Maxwell relations of the Heckmann diagram

STATEMENT

The Heckmann diagram connects three intensive quantities, temperature θ, stress T and electric field E, with three conjugate responses, entropy σ, strain S and electric displacement D. For a homogeneous body in reversible equilibrium, the coefficients that cross the diagram are equal in pairs:

(1) ∂D_i/∂T_λ = ∂S_λ/∂E_i = d_iλ (direct and converse piezoelectric effect)

(2) ∂D_i/∂θ = ∂σ/∂E_i = p_i (pyroelectric and electrocaloric effect)

(3) ∂S_λ/∂θ = ∂σ/∂T_λ = α_λ (thermal expansion and piezocaloric effect)

Here i = 1, 2, 3 and λ = 1, …, 6. Each derivative is taken with all the other members of the list (θ, T_1, …, T_6, E_1, E_2, E_3) held fixed. Together with the symmetry of the compliance and of the permittivity, these equalities say that the 10 × 10 matrix of responses is symmetric.

CONVENTIONS AND PREMISES

a) Energy and entropy are counted per unit volume of the undeformed body. Strains are small, the body does not rotate, and the stress tensor is symmetric. Tension and elongation are positive. Forces, voltages and charges are converted to T, E and D with the undeformed dimensions.

b) Stress and strain carry one index in place of two, in the order 11, 22, 33, 23, 13, 12. The stresses are T_4 = T_23, T_5 = T_13, T_6 = T_12. The shear strains contain a factor of 2: S_4 = 2S_23, S_5 = 2S_13, S_6 = 2S_12. A repeated index is summed.

c) The reversible work done on the body per unit volume is T_λ dS_λ + E_i dD_i.

d) Near the state considered, σ, S_λ and D_i are single-valued functions of θ, T_λ and E_i with continuous first derivatives.

PROOF

Step 1: internal energy. In a reversible change the heat received is θ dσ. Adding the work of premise (c), the first law gives

dU = θ dσ + T_λ dS_λ + E_i dD_i.

The factors of 2 in premise (b) belong to this form. In the double sum T_jk dS_jk each shear occurs twice, for example as T_23 dS_23 + T_32 dS_32 = 2T_23 dS_23, which is T_4 dS_4.

Step 2: change of variables. Define

G = U − θσ − T_λ S_λ − E_i D_i.

The product rule gives

dG = dU − θ dσ − σ dθ − T_λ dS_λ − S_λ dT_λ − E_i dD_i − D_i dE_i.

Inserting dU from step 1 cancels the terms in dσ, dS_λ and dD_i. What remains is

(4) dG = −σ dθ − S_λ dT_λ − D_i dE_i.

Step 3: responses as slopes. The ten variables θ, T_λ, E_i can be varied independently, so the coefficients in (4) are the partial derivatives of G:

σ = −∂G/∂θ, S_λ = −∂G/∂T_λ, D_i = −∂G/∂E_i.

Step 4: equality of mixed derivatives. Collect the variables in x = (θ, T_1, …, T_6, E_1, E_2, E_3) and the responses in X = (σ, S_1, …, S_6, D_1, D_2, D_3). Step 3 then reads X_a = −∂G/∂x_a. By premise (d) the X_a have continuous first derivatives, so G has continuous second derivatives, and by Schwarz's theorem their order can be exchanged:

(5) R_ab = ∂X_a/∂x_b = −∂²G/∂x_b∂x_a = −∂²G/∂x_a∂x_b = ∂X_b/∂x_a = R_ba.

Step 5: reading off the blocks. Choosing X_a = D_i and x_b = T_λ in (5) gives (1). Choosing D_i and θ gives (2). Choosing S_λ and θ gives (3). With C the heat capacity per unit volume at fixed T and E, the first diagonal entry is ∂σ/∂θ = C/θ. With s for the compliance and ε for the permittivity, the matrix is

response | per dθ | per dT_μ | per dE_j
dσ | C/θ | α_μ | p_j
dS_λ | α_λ | s_λμ | d_jλ
dD_i | p_i | d_iμ | ε_ij

The number of equalities is the number of entries above the diagonal, 45. Of these, 6 concern α, 3 concern p, 18 concern d, 15 concern s and 3 concern ε.

Step 6: two-index form. Write the linear response at fixed θ and E as dD_i = d_ijk dT_jk with d_ijk = d_ikj. A change of T_4 changes T_23 and T_32 together, so d_i4 = d_i23 + d_i32 = 2d_i23. By (1) this equals ∂S_4/∂E_i = 2 ∂S_23/∂E_i, and therefore ∂S_23/∂E_i = d_i23. The other shears follow in the same way. For the normal components no factor arises, and d_i1 = d_i11. This completes the proof.

CONSEQUENCE: THE THERMAL CONDITION

Let the entropy be fixed in place of the temperature, and let C > 0.

Direct effect: with E fixed and one stress T_λ varied, dσ = 0 requires (C/θ) dθ + α_λ dT_λ = 0, so dθ = −(θα_λ/C) dT_λ. Inserting this in dD_i = p_i dθ + d_iλ dT_λ gives

(6) (∂D_i/∂T_λ at fixed σ) = d_iλ − θ p_i α_λ/C.

Converse effect: with T fixed and one field component E_i varied, dσ = 0 requires dθ = −(θp_i/C) dE_i. Inserting this in dS_λ = α_λ dθ + d_iλ dE_i gives the right-hand side of (6) again.

The two effects therefore agree when both are isothermal and when both are adiabatic. An adiabatic coefficient and an isothermal one differ by θ p_i α_λ/C, which vanishes if p_i = 0.

CRYSTAL SYMMETRY OF QUARTZ

The compiled lattice data (Sutter 2016) assign α-quartz to the space groups P3₁21 and P3₂21. Both have threefold symmetry about c and twofold axes along the a edges. Take x_3 along c and x_1 along an a edge. By Neumann's principle the response coefficients share this symmetry.

The pyroelectric vector is zero. The threefold axis leaves no nonzero vector in the x_1x_2 plane unchanged, so p_1 = p_2 = 0. The half-turn about x_1 reverses x_3, so p_3 = 0. By (6), d_11 then has the same value under isothermal and adiabatic conditions.

The coefficient d_12 is fixed by d_11. Apply equal stresses T_1 = T_2 and no others. A third of a turn about x_3 leaves this load unchanged, so it must leave the resulting D unchanged, and the part of D in the x_1x_2 plane is zero. Hence d_11 + d_12 = 0, or

(7) d_12 = −d_11.

A nonzero d_11 is allowed. Consider the response D_1 = d_11(T_1 − T_2), D_2 = −2d_11 T_6. When the load is turned by an angle φ about x_3, the pair (T_1 − T_2, −2T_6) turns by −2φ. This differs from φ by 3φ, which is a full turn when φ is a third of a turn, so the pair then turns as a vector does. Under the half-turn about x_1, T_6 and D_2 change sign while T_1 − T_2 and D_1 do not. Both symmetry operations are respected.

How does the electric displacement along a line of pull depend on the direction of that line? For a uniaxial tension T in the x_1x_2 plane, at an angle φ from x_1 and with θ and E held fixed, the plot shows the component D_∥ of the resulting D along the direction φ, divided by d_11T. The curve repeats after each third of a turn, and it passes through zero when the pull is along x_2.

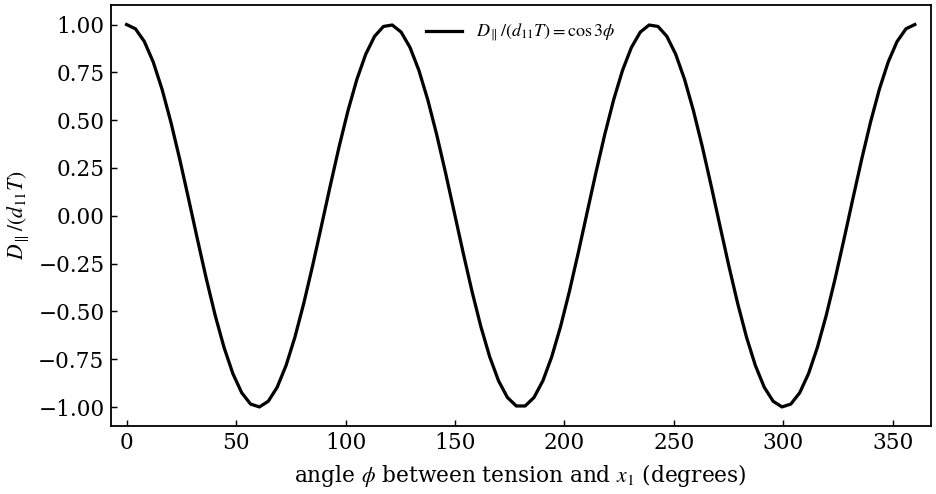

NUMERICAL ILLUSTRATION: DIRECT AND CONVERSE d_11

A rectangular quartz plate at 298 K has edges L_1 = 1 mm, L_2 = 10 mm and L_3 = 5 mm along the three axes. Electrodes that exert no mechanical restraint cover the two faces normal to x_1. Stress and field are uniform and the response is linear. The coefficient is an assumed parameter, d_11 = 2.3 × 10⁻¹² C/N, with the sense of x_1 chosen to make it positive. The results below are those of this model plate.

The voltage V is the potential of the electrode at the low-x_1 face minus that of the other, so E_1 = V/L_1. The free charge Q on the same low-x_1 electrode is D_1L_2L_3.

Direct effect. The electrodes are short-circuited, so E_1 = 0, and a tensile force F = 10 N acts along x_1. The stress is T_1 = F/(L_2L_3) = 0.200 MPa. The charge is

Q = L_2L_3 d_11 T_1 = d_11 F = 2.30 × 10⁻¹¹ C.

Converse effect. The plate is free of stress and V = 1000 V is applied. The field is E_1 = 1.00 × 10⁶ V/m and the strain is S_1 = d_11E_1 = 2.30 × 10⁻⁶. The elongation is

ΔL_1 = L_1S_1 = d_11 V = 2.30 nm.

The two ratios agree: Q/F = 2.30 × 10⁻¹² C/N and ΔL_1/V = 2.30 × 10⁻¹² m/V. The units are the same, since 1 C/N = 1 C·V/(N·V) = 1 J/(N·V) = 1 m/V.

If the lattice follows the homogeneous strain, the a edge along x_1, with the compiled length 4.9137 Å (Sutter 2016), grows by aS_1 = 1.13 × 10⁻⁵ Å.

Transverse pair. Let the same force act along x_2 instead, with the electrodes short-circuited. Then T_2 = F/(L_1L_3), and (7) gives

Q = −L_2L_3 d_11 T_2 = −d_11 F L_2/L_1 = −2.30 × 10⁻¹⁰ C.

With the voltage applied to the stress-free plate, the edge L_2 changes by

ΔL_2 = L_2 d_12 E_1 = −d_11 V L_2/L_1 = −23.0 nm.

Again Q/F = ΔL_2/V, here with the value −2.30 × 10⁻¹¹ C/N.

Check by a work cycle. Suppose that the direct and converse coefficients for x_1 were different numbers d and d′, so that at fixed temperature Q = dF + cV and ΔL_1 = kF + d′V, with constants c and k. Take the plate reversibly through four stages: raise the force from 0 to F at zero voltage, raise the voltage from 0 to V at force F, remove the force at voltage V, and remove the voltage at zero force. The work done on the plate in these stages is

kF²/2, d′FV + cV²/2, −kF²/2 − dFV, −cV²/2.

The sum is (d′ − d)FV. Kelvin's form of the second law forbids a cycle at a single temperature from delivering net work. Since this cycle can also be run backwards, its net work must be zero, and d′ = d. For the forces and voltages above, the mechanical work supplied in one cycle is d_11FV = 2.30 × 10⁻⁸ J, and the plate returns the same amount as electrical work.